## Response of the Landé intervals in a model 4s4p ³P term

**Problem.** Model the calcium 4s4p configuration by $H=\zeta\,\mathbf l\cdot\mathbf s+\Delta P$, where $\mathbf l,\mathbf s$ belong to the p electron and $P$ projects on the singlet. Set $\hbar=1$ and give energies as wavenumbers. The reference case has an assumed $\zeta$ = 100 cm⁻¹ and $\Delta\to\infty$; all results are the model's. Predict, then calculate, the lower and upper triplet intervals $I_1,I_2$ and $\rho=I_2/I_1$ when, separately:

- (a) $\zeta$ is multiplied by 1.2;
- (b) the p electron becomes a d electron at fixed $\zeta$;
- (c) a term $b\,Q(\mathbf L)\cdot Q(\mathbf S)$ is added, with $Q(\mathbf L)=[\mathbf L\times\mathbf L]^{(2)}$ and assumed $b$ = 1 cm⁻¹;
- (d) $\Delta$ takes the assumed values ±8000 cm⁻¹.

### Coupling formula

Use Condon–Shortley phases and

$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}\langle j\|T\|j'\rangle .$$

Let $T$ and $U$, of integer ranks, act on separate spaces. Bra, ket and operator product supply three coupling nodes, $(j_1j_2J)$, $(j_1'j_2'J')$ and $(k_1k_2K)$, each with a square-root weight. Join them to the Wigner–Eckart nodes $(j_1j_1'k_1)$ and $(j_2j_2'k_2)$, and close the free lines with $(JJ'K)$. With $\hat\jmath=\sqrt{2j+1}$ for any angular momentum or rank $j$, the graph of six nodes and nine lines gives a 9j symbol:

$$\langle j_1j_2J\|[T\times U]^{(K)}\|j_1'j_2'J'\rangle=\hat J\,\hat K\,\hat J'\begin{Bmatrix}j_1&j_1'&k_1\\j_2&j_2'&k_2\\J&J'&K\end{Bmatrix}\langle j_1\|T\|j_1'\rangle\langle j_2\|U\|j_2'\rangle .$$

Erasing the line $K=0$ forces $J'=J$, $k_1=k_2=k$, and leaves a 6j symbol times $(-1)^{j_1'+j_2+k+J}/(\hat k\,\hat J)$. With $T\cdot U=(-1)^k\,\hat k\,[T\times U]^{(0)}$ and the Wigner–Eckart factor $1/\hat J$,

$$\langle j_1j_2JM|T\cdot U|j_1'j_2'JM\rangle=(-1)^{j_1'+j_2+J}\begin{Bmatrix}J&j_2&j_1\\k&j_1'&j_2'\end{Bmatrix}\langle j_1\|T\|j_1'\rangle\langle j_2\|U\|j_2'\rangle .\tag{1}$$

### Reference case

Take $j_1=L=l$, $j_2=S$, $k=1$. Here $\langle l\|\mathbf l\|l\rangle=\sqrt{l(l+1)(2l+1)}$. Within the triplet $\mathbf s$ acts as $\mathbf S/2$, so $\langle1\|\mathbf s\|1\rangle=\sqrt6/2$. Equation (1) gives Landé's rule:

$$E_J=\frac\zeta4\,[J(J+1)-l(l+1)-2],\qquad E_J-E_{J-1}=\frac{\zeta J}{2}.$$

For ³P, $I_1=\zeta/2$, $I_2=\zeta$ and $\rho$ = 2.

### Changes

**(a)** *Prediction:* $\zeta$ multiplies all levels alike, so both intervals grow and $\rho$ stays fixed. *Calculation:* $I_1$ gains 10 cm⁻¹ and $I_2$ gains 20 cm⁻¹.

**(b)** *Prediction:* $J$ now runs from 1 to 3, so both intervals grow while their ratio falls. *Calculation:* $I_1=\zeta$, $I_2=3\zeta/2$, $\rho=3/2$.

**(c)** *Prediction:* for $L=S=1$ the added operator is $b(x^2+x/2-4/3)$, with $x=\mathbf L\cdot\mathbf S=-2,-1,1$ for $J=0,1,2$. The level $J=1$ lies nearest the parabola's minimum, $x=-1/4$. It drops relative to both neighbours, so $\rho$ rises.

*Calculation:* for $k=2$, $\langle1\|Q\|1\rangle=\sqrt5$ and the 6j symbols are $1/3,\,1/6,\,1/30$. Equation (1) gives shifts $5b/3,\,-5b/6,\,b/6$, hence

$$I_1=\zeta/2-5b/2,\qquad I_2=\zeta+b .$$

**(d)** *Prediction:* a scalar conserves $J$, so ¹P₁ repels ³P₁ alone. A singlet above pushes it down and raises $\rho$; a singlet below lowers $\rho$.

*Calculation:* coupling the p spin first, $\langle10|s_z|00\rangle=1/2$ gives $\langle1\|\mathbf s\|0\rangle=\sqrt3/2$. Equation (1) yields the off-diagonal element $\zeta/\sqrt2$ between diagonal energies $-\zeta/2$ and $\Delta$. With $D=\Delta+\zeta/2$, the triplet-like eigenvalue is $-\zeta/2-\delta$, where

$$\delta=\frac D2\left(\sqrt{1+\frac{2\zeta^2}{D^2}}-1\right)\simeq\frac{1}{2}\,\frac{\zeta^2}{D}\quad(|D|\gg\zeta).$$

Thus $I_1=\zeta/2-\delta$ and $I_2=\zeta+\delta$.

| Case | $I_1$ (cm⁻¹) | $I_2$ (cm⁻¹) | $\rho$ |
|---|---|---|---|
| Reference | 50.00 | 100.00 | 2.000 |
| (a) | 60.00 | 120.00 | 2.000 |
| (b) | 100.00 | 150.00 | 1.500 |
| (c) | 47.50 | 101.00 | 2.126 |
| (d), $\Delta>0$ | 49.38 | 100.62 | 2.038 |
| (d), $\Delta<0$ | 50.63 | 99.37 | 1.963 |

Both the rank-2 term and a singlet above raise $\rho$. At fixed $\zeta$ the total width $I_1+I_2$ distinguishes them: it changes by $-3b/2$ in (c) and is unchanged in (d).

How close must the singlet lie to change $\rho$ as much as the rank-2 term does? The plot shows $\rho$ of case (d) against $|\Delta|$ at $\zeta$ = 100 cm⁻¹: as the singlet recedes, $\rho$ approaches the Landé value 2, from above for $\Delta>0$ and from below for $\Delta<0$. A singlet above at $\Delta\approx$ 2423 cm⁻¹ gives the same $\rho$ = 2.126 as case (c) with $b$ = 1 cm⁻¹, so the ratio alone cannot tell the two apart.

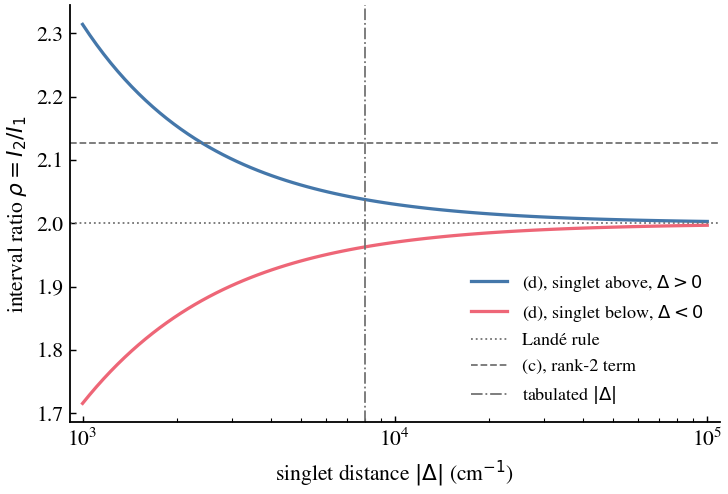

